## Optimum length of a lossy Mach–Zehnder modulator

**Problem.** A balanced modulator is biased at quadrature. Both arms have length $L$ and power attenuation coefficient $a>0$. A fixed drive switches the phase difference by $\pm qL$ about its bias, with $q>0$. Let $\Delta P$ be the high output power minus the low one. Show with two optical modes that $\Delta P$ is largest at

$$L_*=\frac{1}{q}\arctan\frac{q}{a},\qquad \Delta P_*=P_{\rm in}\frac{q}{\sqrt{q^2+a^2}}\,e^{-(a/q)\arctan(q/a)}.$$

Evaluate it for a model thin-film lithium niobate modulator.

**Premises.** The couplers are lossless and divide power equally. Loss is independent of drive, and the drive is uniform along the arms.

### Solution

**1. Two-mode model.** The mode amplitudes in the arms form a two-component vector. With phase difference $\phi$, coupler, arms and coupler give

$$T=e^{-aL/2}\,C\begin{pmatrix}e^{i\phi/2}&0\\0&e^{-i\phi/2}\end{pmatrix}C,\qquad C=\frac{1}{\sqrt2}\begin{pmatrix}1&i\\i&1\end{pmatrix}.$$

Light enters port 1 and is detected at port 2. Since $T_{21}=i\,e^{-aL/2}\cos(\phi/2)$,

$$P=P_{\rm in}e^{-aL}\,\frac{1+\cos\phi}{2}.$$

**2. Two drive levels.** Setting $\phi=-\pi/2\pm qL$ gives

$$P_\pm=\frac{P_{\rm in}}{2}e^{-aL}(1\pm\sin qL),\qquad \Delta P=P_+-P_-=P_{\rm in}e^{-aL}\sin qL.$$

Thus $\Delta P$ is the full difference between the levels, not half of it.

**3. Maximum.** Differentiation gives

$$\frac{d\Delta P}{dL}=P_{\rm in}e^{-aL}(q\cos qL-a\sin qL).$$

For $0<qL<\pi$ the bracket vanishes once, at $\tan qL_*=q/a$, and changes from positive to negative there. Moreover,

$$\Delta P(L+\pi/q)=-e^{-\pi a/q}\,\Delta P(L),$$

so every later extremum has smaller magnitude. The maximum is therefore global. Inserting $\sin qL_*=q/\sqrt{q^2+a^2}$ yields the stated $\Delta P_*$.

**4. Numbers.** The loss of 0.2 dB/cm converts to

$$a=\frac{\ln 10}{10}\times(\text{loss in dB/cm})\ \text{cm}^{-1},$$

which is 0.0461 cm⁻¹. For drive levels $\pm U$, take $q=\pi U/\kappa$ with an assumed half-wave voltage–length product $\kappa$ = 2 V cm. The input power is 1 mW.

| Quantity | $U$ = 1 V | $U$ = 0.1 V |
|---|---:|---:|
| $q$ (cm⁻¹) | 1.57 | 0.157 |
| $L_*$, closed form (cm) | 0.9813 | 8.184 |
| $L_*$, numerical maximum of the two-mode model (cm) | 0.9813 | 8.184 |
| $P_+-P_-$ from $T$ at $L_*$ (mW) | 0.9554 | 0.6583 |
| $\Delta P_*$, closed form (mW) | 0.9554 | 0.6583 |

**5. Comparison.** The two-mode model reproduces the general statement for every $a,q>0$ under the premises. Because $\arctan z<z$ and $\arctan z<\pi/2$ for $z>0$, the optimum obeys both $L_*<1/a$ and $L_*<\pi/(2q)$. In the model device, the weaker drive lengthens the optimum by a factor of 8.34 and lowers the largest power difference to 0.689 of its value at the stronger drive.

The plot below shows $L_*$ and its two upper bounds against the drive level $U$, for a loss of 0.2 dB/cm and $\kappa$ = 2 V cm. The bounds cross at $U$ = 0.046 V: well below this level the optimum approaches the loss limit $1/a$, and well above it the optimum approaches $\pi/(2q)$, the length for full switching.

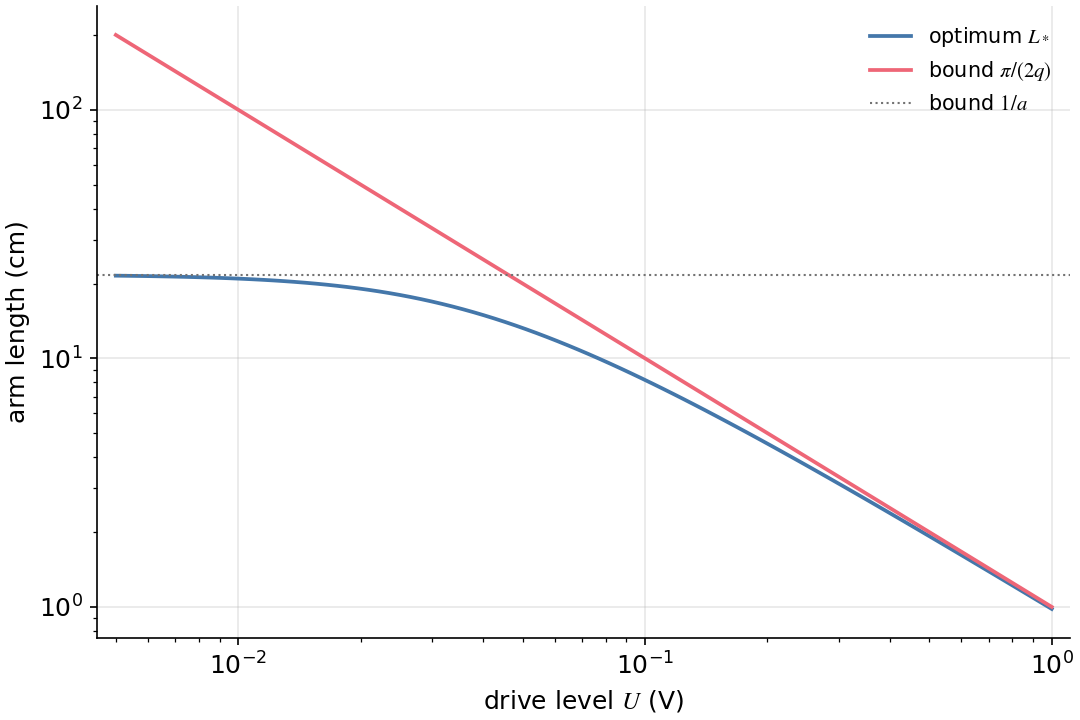

